# Which shape made these squares?

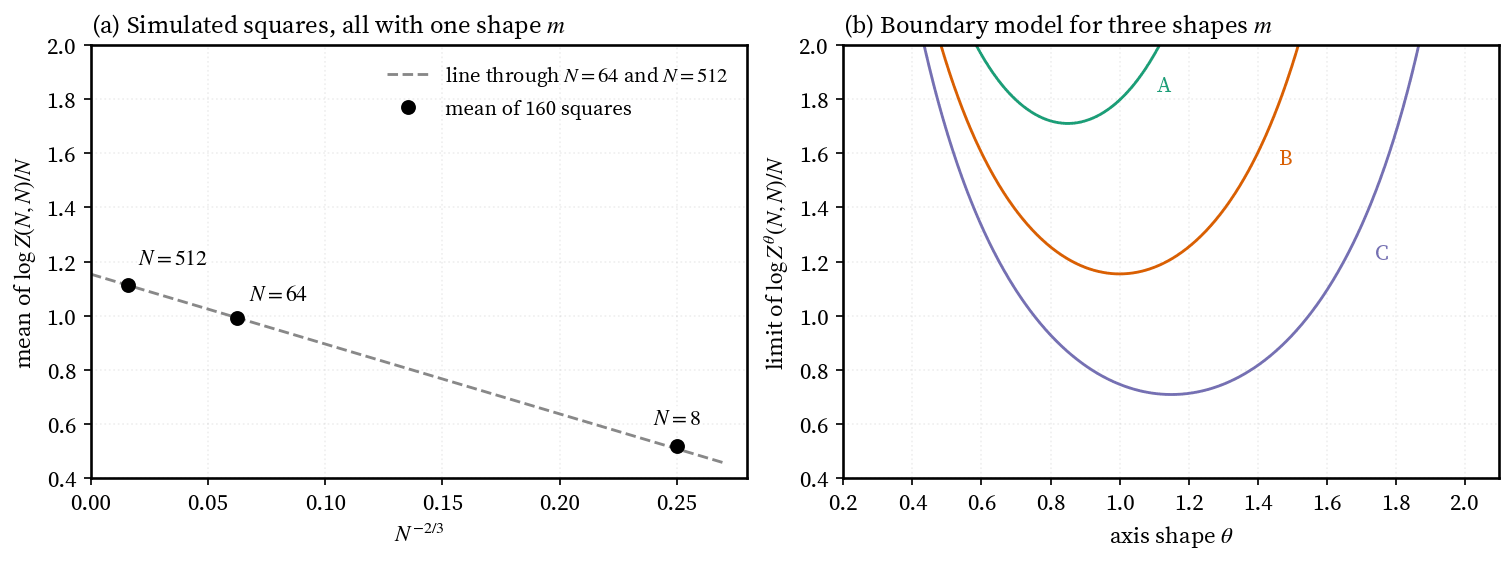

A polymer in random surroundings can be modelled as a path across an $N\times N$ grid, going only right or up from one corner to the opposite one. Each site carries a random positive weight $Y$, and $1/Y$ follows a Gamma distribution whose shape is a number $m$. Multiply the weights along each path, add the products of all paths, and you have $Z(N,N)$.

Panel (a) shows simulations of such squares, all with the same undisclosed $m$. Panel (b) shows exact limits for a modified model, with extra random weights along the two axes. Their inverses have shape $\theta$ on the horizontal axis and $m-\theta$ on the vertical one, both positive. Each curve belongs to one $m$.

One proven result links the panels: for a given $m$, the large-$N$ limit of $\log Z(N,N)/N$ in the plain squares equals the lowest value of that $m$'s curve.

**What is $m$ for the squares in panel (a)?**

1. $m\approx1.0$
2. $m\approx1.7$
3. $m\approx2.0$
4. $m\approx2.3$

## Answer: option 3

An infinitely large square has $N^{-2/3}=0$, so follow the dashed line to the left edge of panel (a). Carry that height straight across to panel (b), which has the same vertical scale. It meets the bottom of one curve: the orange one, B.

Now B has to give up its $m$. Reflect the grid in its diagonal: the two axes change places, so $\theta$ becomes $m-\theta$, while the limit stays the same. Two points at equal height on one curve therefore have $\theta$ values that add up to $m$. B leaves the top of the panel at about $\theta=0.48$ and $\theta=1.52$, so

$$m\approx0.48+1.52=2.0.$$

These steep arms are easier to read than the position of the flat minimum, which lies at $m/2$.

The extrapolation assumes that the means approach their limit in a straight line against $N^{-2/3}$. The line was drawn through the two larger sizes only, yet the point for $N=8$ lies close to it, which supports the assumption.

## Why the others fail

**Option 1, $m\approx1.0$.** This is the $\theta$ at which B is lowest, which is only half of $m$. The curve itself rules out the larger claim: it continues well to the right of $\theta=1$, where $m-\theta$ would be negative if $m$ were 1. A Gamma distribution can't have a negative shape.

**Option 2, $m\approx1.7$.** This is curve A, whose two arms reach the top edge at $\theta$ values adding up to 1.7. Its minimum is near 1.71, while the mean for $N=512$ is about 1.11. The means would still have to climb 0.60 over the last 0.016 of the horizontal axis, a steepness of

$$\frac{0.60}{0.016}\approx38.$$

Between $N=64$ and $N=512$ the steepness is only about 2.6. The data would have to turn sharply upwards just beyond the largest square simulated.

**Option 4, $m\approx2.3$.** This is curve C, and here no extrapolation is needed. The modified model contains all the paths of the plain square, reached through one extra axis site, and many more besides. For this $m$, that makes the minimum of C a ceiling for the mean at every $N$, not just in the limit. Compare its height with the points in panel (a): two of the three are clearly above it.

The heights also show how sharply $m$ is fixed. From A to C, $m$ grows by 0.6 and the minimum drops by about 1.0. An error of 0.02 in reading the intercept would thus move $m$ by only about 0.01.